# Breit–Rabi levels and the hyperfine interval: limits and scaling

A magnetic field splits the ground state of antihydrogen, hydrogen or muonium into four levels, and one combination of their transition frequencies equals the zero-field hyperfine interval $\Delta$ at any field that leaves the 1s orbital unchanged. Two dimensionless numbers fix the level pattern: a scaled field $x$ and the ratio $r$ of the two magnetic moments. A third, a scaled temperature $\tau$, enters when the atoms are spread over a trap. The worked setting is antihydrogen in a trap whose field minimum is $B_0$ = 1 T.

## Model and conventions

The atom consists of a light lepton (spin $\mathbf S$, mass $m_e$) and an oppositely charged partner, called the nucleus (spin $\mathbf I$, mass $m_n$). Both spins are 1/2 in units of $\hbar$. We use SI units and quote energies as frequencies $f=E/h$. The premises are:

1. The atom is at rest in a static, uniform field of magnitude $B$ along $z$.
2. The orbital state is the 1s state, unchanged by the field, so $\Delta$ and the two moments are constants.
3. The spins couple isotropically to each other and linearly to the field.

Set $\sigma=+1$ for hydrogen and muonium ($\mu^+e^-$), and $\sigma=-1$ for antihydrogen. The moments are $-\sigma h\gamma_e\mathbf S$ and $\sigma h\gamma_n\mathbf I$, with $\gamma_e=g_e\mu_B/h$, $\gamma_n=g_n(m_e/m_n)\mu_B/h$ and both $g$ factors positive. The Hamiltonian is

$$\frac{H_\sigma}{h}=\Delta\,\mathbf S\cdot\mathbf I+\sigma B\,(\gamma_eS_z-\gamma_nI_z).\tag{1}$$

The level formulas below follow from (1), whatever radiative corrections its three coefficients contain. For scaling and numbers we take $\Delta$ from the Fermi contact interaction, to first order, for nonrelativistic point particles. With reduced mass $m_r$, the 1s density at contact is $|\psi(0)|^2=(m_r/m_e)^3/(\pi a_0^3)$, and

$$\Delta=\tfrac23\mu_0h\gamma_e\gamma_n|\psi(0)|^2=\tfrac23\,g_eg_n\,\alpha^2\,\frac{m_e}{m_n}\Big(\frac{m_r}{m_e}\Big)^3\frac{E_\mathrm h}{h},\tag{2}$$

where $a_0$ is the Bohr radius, $\alpha$ the fine-structure constant and $E_\mathrm h$ the Hartree energy.

We use the free-electron $g_e$ and, for the antiproton, the proton mass and an assumed $g_n$ = 5.6. For the muon we use an assumed $g_n$ = 2 and an assumed mass ratio $m_n/m_e$ = 207. All numerical results belong to these two model atoms.

## Dimensional analysis

Equation (1) contains three frequencies: $\Delta$, $\gamma_eB$ and $\gamma_nB$. Dividing by $\Delta$ leaves two ratios. With $\gamma=\gamma_e+\gamma_n$ we choose

$$x=\frac{\gamma B}{\Delta},\qquad r=\frac{\gamma_n}{\gamma_e},\qquad\text{and write}\quad\eta=\frac{1-r}{1+r}.$$

Then $\gamma_eB=\Delta(1+\eta)x/2$ and $\gamma_nB=\Delta(1-\eta)x/2$, so every level is $\Delta$ times a function of $x$ and $\eta$. We take $0<r<1$ unless stated otherwise.

Because $\Delta$ in (2) is proportional to $\gamma_n$, their ratio is a field from which the nuclear moment cancels:

$$B_s=\frac{\Delta}{\gamma_n}=\tfrac43\,g_e\alpha^2\Big(\frac{m_r}{m_e}\Big)^3B_\mathrm{at},\qquad B_\mathrm{at}=\frac{\hbar}{ea_0^2}.$$

Here $B_\mathrm{at}$ = 2.35 × 10⁵ T is the atomic unit of field, which sets the scale for the orbital motion. Since $x=(1+r)B/(rB_s)$, the spin scale lies below the orbital scale by a factor of order $\alpha^2r$. Premise 2 keeps order zero in $B/B_\mathrm{at}$ and leaves $x$ unrestricted. In our setting $B_0/B_\mathrm{at}$ = 4.25 × 10⁻⁶ while $x$ = 19.7.

## The four levels

Label the product states by the signs of $\sigma m_S$ and $\sigma m_I$, in that order. In this basis the matrix of (1) is the same for both values of $\sigma$. The Hamiltonian commutes with $S_z+I_z$, so the stretched states $\lvert++\rangle$ and $\lvert--\rangle$ are eigenstates. The remaining pair $\lvert+-\rangle$, $\lvert-+\rangle$ forms the block

$$\frac{\Delta}{4}\begin{pmatrix}-1+2x&2\\2&-1-2x\end{pmatrix}.$$

Define $s=\sqrt{1+x^2}$, the mixing angle $\theta$ by $\tan2\theta=1/x$ with $0<\theta\le\pi/4$, and $u=x/s=\cos2\theta$. Diagonalising the block gives the Breit–Rabi levels. The last column shows the positron and antiproton spins of antihydrogen at large $x$.

| Level | Muonium label | State | $f/\Delta$ | Spins |
|---|---|---|---|---|
| $d$ | 1 | $\lvert++\rangle$ | $\frac14+\frac12\eta x$ | ↓⇓ |
| $c$ | 2 | $\cos\theta\lvert+-\rangle+\sin\theta\lvert-+\rangle$ | $-\frac14+\frac12s$ | ↓⇑ |
| $b$ | 3 | $\lvert--\rangle$ | $\frac14-\frac12\eta x$ | ↑⇑ |
| $a$ | 4 | $\cos\theta\lvert-+\rangle-\sin\theta\lvert+-\rangle$ | $-\frac14-\frac12s$ | ↑⇓ |

### The sum rule

We define transition frequencies with their sign, $\nu_{ij}=f_i-f_j$:

$$\begin{aligned}\nu_{da}&=\tfrac\Delta2(s+\eta x+1),&\nu_{cb}&=\tfrac\Delta2(s+\eta x-1),\\\nu_{dc}&=\tfrac\Delta2(1+\eta x-s),&\nu_{ba}&=\tfrac\Delta2(1-\eta x+s).\end{aligned}\tag{3}$$

Both $x$ and $\eta$ cancel from

$$\boxed{\nu_{da}-\nu_{cb}=\nu_{dc}+\nu_{ba}=\Delta.}\tag{4}$$

In muonium labels the second form reads $\nu_{12}+\nu_{34}=\Delta$.

The cancellation is a trace identity. The operator $4S_zI_z$ equals $+1$ on the stretched states and $-1$ on the mixed block. For any $H$ that commutes with $S_z+I_z$, therefore,

$$f_d+f_b-f_c-f_a=\operatorname{tr}(4S_zI_zH)/h.$$

Terms in $H$ proportional to the identity, to $S_z$ or to $I_z$ contribute nothing to this trace. A common level shift or field-dependent $g$ factors thus leave (4) intact, whereas an added coupling $hKS_zI_z$ changes its right-hand side to $\Delta+K$.

### CPT

In a local, Lorentz-invariant quantum field theory with a Hermitian Hamiltonian, the CPT theorem maps each state of an atom onto a state of its antiatom with the same energy. C and T each reverse the magnetic field and P preserves it, so the field is unchanged, while T reverses both spins. Antihydrogen must then have the same $\Delta$, $\gamma_e$ and $\gamma_n$ as hydrogen, with all spin projections reversed. In (1), flipping both spins turns $H_{+}$ into $H_{-}$. Comparing (4) between the two atoms tests the equality of their intervals without requiring equal moments or equal fields in the two experiments.

## Limits in the field

### Weak field, $x\ll1$

Inserting $s=1+x^2/2-x^4/8+\dots$ in (3) gives

$$\begin{aligned}\nu_{da}/\Delta&\simeq1+\tfrac12\eta x+\tfrac14x^2,&\nu_{cb}/\Delta&\simeq\tfrac12\eta x+\tfrac14x^2,\\\nu_{dc}/\Delta&\simeq\tfrac12\eta x-\tfrac14x^2,&\nu_{ba}/\Delta&\simeq1-\tfrac12\eta x+\tfrac14x^2.\end{aligned}$$

The next term is $+x^4/16$ in $\nu_{dc}/\Delta$ and $-x^4/16$ in the other three. The angle is $\theta\simeq\pi/4-x/2$, so $a$ tends to the singlet and $b$, $c$, $d$ tend to the triplet. The linear terms are the Zeeman splitting of the triplet, and the quadratic terms come from the repulsion between $c$ and $a$.

### Strong field, $x\gg1$

Inserting $s=x+1/(2x)-1/(8x^3)+\dots$ gives

$$\begin{aligned}\nu_{da}&\simeq\gamma_eB+\frac\Delta2+\frac{\Delta}{4x},&\nu_{cb}&\simeq\gamma_eB-\frac\Delta2+\frac{\Delta}{4x},\\\nu_{dc}&\simeq\frac\Delta2-\gamma_nB-\frac{\Delta}{4x},&\nu_{ba}&\simeq\frac\Delta2+\gamma_nB+\frac{\Delta}{4x}.\end{aligned}\tag{5}$$

The next term is $+\Delta/(16x^3)$ in $\nu_{dc}$ and $-\Delta/(16x^3)$ in the other three. Now $\theta\simeq1/(2x)$, and the mixed states approach product states with an admixture $\sin^2\theta\simeq1/(4x^2)$. The lines $d\to a$ and $c\to b$ flip the lepton spin, while $d\to c$ and $b\to a$ flip the nuclear spin. In both limits the corrections cancel from (4) order by order.

### Line strengths

A weak oscillating field transverse to $z$ couples through $V=\gamma_eS_x-\gamma_nI_x$. The tabulated states give

$$\begin{aligned}\langle a|V|d\rangle&=\tfrac12\gamma_e(\cos\theta+r\sin\theta),&\langle b|V|c\rangle&=\tfrac12\gamma_e(\cos\theta-r\sin\theta),\\\langle c|V|d\rangle&=\tfrac12\gamma_e(\sin\theta-r\cos\theta),&\langle a|V|b\rangle&=-\tfrac12\gamma_e(\sin\theta+r\cos\theta).\end{aligned}$$

At large $x$ the two lepton-flip elements tend to $\gamma_e/2$. The nuclear-flip elements have magnitudes $\tfrac12\gamma_e|1/(2x)\mp r|$, so the admixed lepton moment supplies the larger part of them as long as $x<1/(2r)$.

## Three crossovers

**Decoupling.** The function $s$ has branch points at $x=\pm i$. The weak-field series therefore converges for $x<1$ and the strong-field series for $x>1$, which puts the first crossover at $x=1$.

**Turning point.** From (3), $d\nu_{dc}/dx=\tfrac\Delta2(\eta-u)$. Since $u$ rises monotonically from 0 to 1, this slope has a single zero, at $u=\eta$:

$$x_*=\frac{\eta}{\sqrt{1-\eta^2}}=\frac{1-r}{2\sqrt r},\qquad\nu_{dc}(x_*)=\frac\Delta2\Big(1-\frac{2\sqrt r}{1+r}\Big).$$

Here $\nu_{dc}$ has its maximum and, by (4), $\nu_{ba}$ has its minimum. To leading order in $r$ this is the field at which the terms $\gamma_nB$ and $\Delta/(4x)$ in (5) are equal.

**Level crossing.** Setting $\nu_{dc}=0$ means $1+\eta x=s$. Squaring gives the nonzero root

$$x_\times=\frac{2\eta}{1-\eta^2}=\frac{1-r^2}{2r}.$$

At this field $\tan\theta=r$, so $\langle c|V|d\rangle$ vanishes as well. Beyond it $c$ lies above $d$ and $\nu_{dc}$ is negative. Written with positive frequencies, the second form of (4) then becomes $\nu_{ba}-|\nu_{dc}|=\Delta$. The first form keeps its appearance, because $\nu_{da}$ and $\nu_{cb}$ are positive for all $B>0$.

The three fields are

$$B_1=B_s\frac{r}{1+r},\qquad B_*=B_s\frac{\sqrt r\,(1-r)}{2(1+r)},\qquad B_\times=B_s\frac{1-r}{2}.\tag{6}$$

## Limits in the moment ratio

**Small $r$.** Expanding (6) gives $B_1\simeq B_sr(1-r)$ and $B_*\simeq\tfrac12B_s\sqrt r\,(1-2r)$. The three crossovers scale as $r$, $r^{1/2}$ and $r^0$, so they separate and leave four regimes:

| Range | Leading form of $\nu_{dc}$ | Origin of the field dependence |
|---|---|---|
| $x\ll1$ | $\Delta\eta x/2$ | Zeeman shift of the triplet |
| $1\ll x\ll x_*$ | $\Delta/2-\Delta/(4x)$ | residual spin mixing |
| $x_*\ll x\ll x_\times$ | $\Delta/2-\gamma_nB$ | nuclear Zeeman shift |
| $x\gg x_\times$ | $-\gamma_nB$ | nuclear Zeeman shift, exceeding the coupling |

At fixed $\Delta$ the limits $r\to0$ and $x\to\infty$ do not commute. Taking $r\to0$ first makes $\nu_{dc}$ saturate at $\Delta/2$, whereas at any $r>0$ it eventually falls without bound.

**Nearly equal moments.** For $r\to1$ the small parameter is $\eta$, with $x_*\simeq\eta(1+\eta^2/2)$ and $x_\times\simeq2\eta(1+\eta^2)$. Both points move to zero field, and the turning point passes below the decoupling field at $r=3-2\sqrt2$. At $r=1$ the stretched levels are degenerate and independent of $B$.

**Large $r$.** Replacing $r$ by $1/r$ at fixed $x$ reverses the sign of $\eta$, which exchanges $f_b$ and $f_d$. The spectrum at large $r$ is thus the small-$r$ spectrum with the roles of the two particles exchanged.

## Numbers for the model atoms

Equations (2), (3) and (6) give the following values. The last five rows are evaluated at $B_0$ = 1 T.

| Quantity | Model antihydrogen | Model muonium |
|---|---|---|
| $\Delta$ (MHz) | 1424 | 4454 |
| $r$ | 0.00152 | 0.00483 |
| $B_1$ (T) | 0.0507 | 0.158 |
| $B_*$ (T) | 0.649 | 1.13 |
| $B_\times$ (T) | 16.7 | 16.4 |
| $x$ | 19.7 | 6.32 |
| $\nu_{da}$ (GHz) | 28.755 | 30.427 |
| $\nu_{cb}$ (GHz) | 27.331 | 25.973 |
| $\nu_{dc}$ (MHz) | 651 | 1917 |
| $\nu_{ba}$ (MHz) | 773 | 2537 |

At this field antihydrogen lies between its turning point and its level crossing, while muonium lies between decoupling and its turning point. The two crossing fields nearly coincide, because the nucleus enters $B_\times$ through $1-r$ and the reduced mass.

The transition frequencies $\nu_{dc}$ and $\nu_{ba}$ of model antihydrogen are plotted with their sum against $B$ on a logarithmic axis, at fixed $\Delta$ = 1424 MHz and $r$ = 0.00152. Beyond $B_1$ = 0.0507 T both lines flatten near $\Delta/2$; they come closest at $B_*$ = 0.649 T and then separate again, with $\nu_{dc}$ changing sign at $B_\times$ = 16.7 T. The two curves mirror each other through all four regimes, so their sum stays at $\Delta$, as (4) requires.

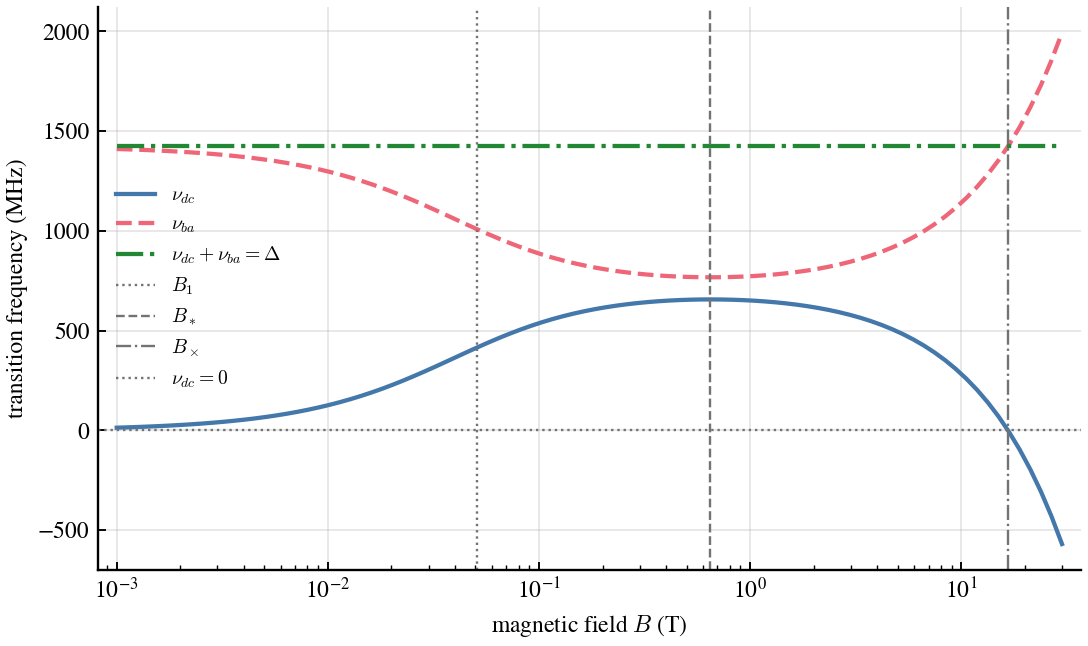

For antihydrogen the terms of (5) are $\gamma_eB_0$ = 28.02 GHz, $\gamma_nB_0$ = 42.7 MHz and $\Delta/(4x)$ = 18.1 MHz. The next term has magnitude 11.6 kHz. The admixture is $\sin^2\theta$ = 6.42 × 10⁻⁴.

## Unequal fields for the two lines

Equation (4) requires both lines to be taken at the same field. Suppose that $\nu_{da}$ is taken at $B(1+\epsilon)$ and $\nu_{cb}$ at $B$. To first order the inferred interval has a fractional error $A_+\epsilon$. The same mismatch between $\nu_{ba}$ and $\nu_{dc}$ gives $A_-\epsilon$. Differentiating (3),

$$A_\pm=\tfrac12x\,(u\pm\eta).$$

In weak fields $A_\pm\simeq\pm\eta x/2+x^2/2$. In strong fields $A_+\simeq\gamma_eB/\Delta-1/(4x)$ and $A_-\simeq\gamma_nB/\Delta-1/(4x)$. The lepton-flip pair amplifies the mismatch there, since it gives $\Delta$ as the difference of two frequencies of order $\gamma_eB$. At $x_*$ the coefficient $A_-$ vanishes, and the second derivative $d^2\nu_{ba}/dx^2=\Delta/(2s^3)$ leaves the fractional error $\tfrac14\eta^2\sqrt{1-\eta^2}\,\epsilon^2$.

For antihydrogen at $B_0$, $A_+$ = 19.7 and $A_-$ = 0.0173. A target fractional accuracy of 1 × 10⁻⁶ in $\Delta$ requires $|\epsilon|$ below 5.1 × 10⁻⁸ for the lepton-flip pair and below 5.8 × 10⁻⁵ for the nuclear-flip pair.

## Temperature in the trap

The levels $c$ and $d$ rise with $B$, while $a$ and $b$ fall. A field minimum therefore confines $c$ and $d$, and the lines $d\to a$ and $c\to b$ each start from a trapped level. We replace premise 1 by three trap premises:

- The field magnitude exceeds $B_0$ by a positive-definite quadratic form in position, throughout the region the atoms occupy.
- Each atom follows the local field adiabatically and is assigned the frequencies (3) of that field.
- The $c$ and $d$ populations each have a classical Boltzmann distribution at temperature $T$.

Let $x_0$ be the value of $x$ at the minimum, with $x_0\gtrsim1$ and $\eta$ of order one. Define

$$y=x-x_0,\qquad t=\frac{2k_BT}{h\Delta},\qquad\tau=\frac{t}{x_0}=\frac{2k_BT}{h\gamma B_0}.$$

The volume enclosed by a surface of constant $y$ grows as $y^{3/2}$, so the two distributions are

$$p_d\propto\sqrt y\,e^{-\eta y/t},\qquad p_c\propto\sqrt y\,e^{-[s(x_0+y)-s(x_0)]/t}.\tag{7}$$

Both $\nu_{da}$ and $\nu_{cb}$ increase with $x$, so each distribution of local frequencies has its lower edge at $x_0$. **The two edges differ by $\Delta$ at any temperature.** The means behave differently, because the two populations sample the field with different weights. Their bias is

$$D=\langle\nu_{da}\rangle_d-\langle\nu_{cb}\rangle_c-\Delta.$$

For a weight $\sqrt y\,e^{-y/\ell}$ the moments are $\langle y\rangle=3\ell/2$, $\langle y^2\rangle=15\ell^2/4$, $\langle y^3\rangle=105\ell^3/8$ and $\langle1/y\rangle=2/\ell$. An extra factor $e^{-w(y)/t}$ shifts $\langle y\rangle$ by $-(\langle yw\rangle-\langle y\rangle\langle w\rangle)/t$ to first order in $w$.

### Cold limit, $\tau\ll1$

Expand $s(x_0+y)-s(x_0)\simeq uy+u'y^2/2$, with $u$ and $u'=1/s^3$ evaluated at $x_0$. Then $\ell=t/\eta$ for $d$, while $\ell=t/u$ and $w=u'y^2/2$ for $c$. This gives

$$\langle y\rangle_d=\frac{3t}{2\eta},\qquad\langle y\rangle_c\simeq\frac{3t}{2u}-\frac{15u't^2}{4u^3}.$$

Each line lies above its edge by $\tfrac\Delta2[(\eta+u)y+u'y^2/2]$. Averaging, subtracting and using $u't=\tau u(1-u^2)$ yields

$$D\simeq\frac{3k_BT}{2h}\left[\frac{u^2-\eta^2}{\eta u}+\frac{5\tau}{2}(1-u^2)\Big(\frac{\eta+u}{u^2}+\frac{u^2-\eta^2}{2\eta^2u}\Big)\right].\tag{8}$$

For $x_0\gg1$ and $r\ll1$ the bracket reduces to $4r-1/x_0^2+5\tau/x_0^2$. The term of $D$ linear in $T$ changes sign at $u=\eta$, where the two trapped levels have equal slopes. A trap with its minimum at $B_*$ therefore has a bias that starts at order $T^2$.

### Hot limit, $\tau\gg1$

Most atoms now sit at $y\gg x_0$, where $s\simeq x+1/(2y)$. For $c$ we have $\ell=t$ and $w=1/(2y)$, so $\langle y\rangle_c\simeq3t/2+1/t$. The mean of $s-x$ is $\eta/t$ for $d$ and $1/t$ for $c$. Inserting these in (3) gives

$$D\simeq\frac{3k_BT}{2h}\,\frac{1-\eta^2}{\eta}-\frac{\Delta}{t}.$$

The magnitudes of the two terms are in the ratio $3\eta t^2/(4x_*^2)$. When also $t\gg x_*$, the bias is therefore again linear in $T$ at leading order, now with a coefficient independent of $B_0$.

### Numbers for the antihydrogen trap

The crossover $\tau=1$ lies at $T=h\gamma B_0/(2k_B)$ = 0.674 K. At $T$ = 0.01 K we have $\tau$ = 0.0148, and the cold limit applies. The mean of $\nu_{da}$ lies 626 MHz above its edge.

The two terms of (8) contribute 1.10 MHz and 0.060 MHz. Numerical integration over (7) gives $D$ = 1.16 MHz, a fraction 8.1 × 10⁻⁴ of $\Delta$. By the leading term of (8), the difference of the means reaches the target accuracy of 1 × 10⁻⁶ below 1.3 × 10⁻⁵ K, while the difference of the edges carries no thermal bias under the trap premises.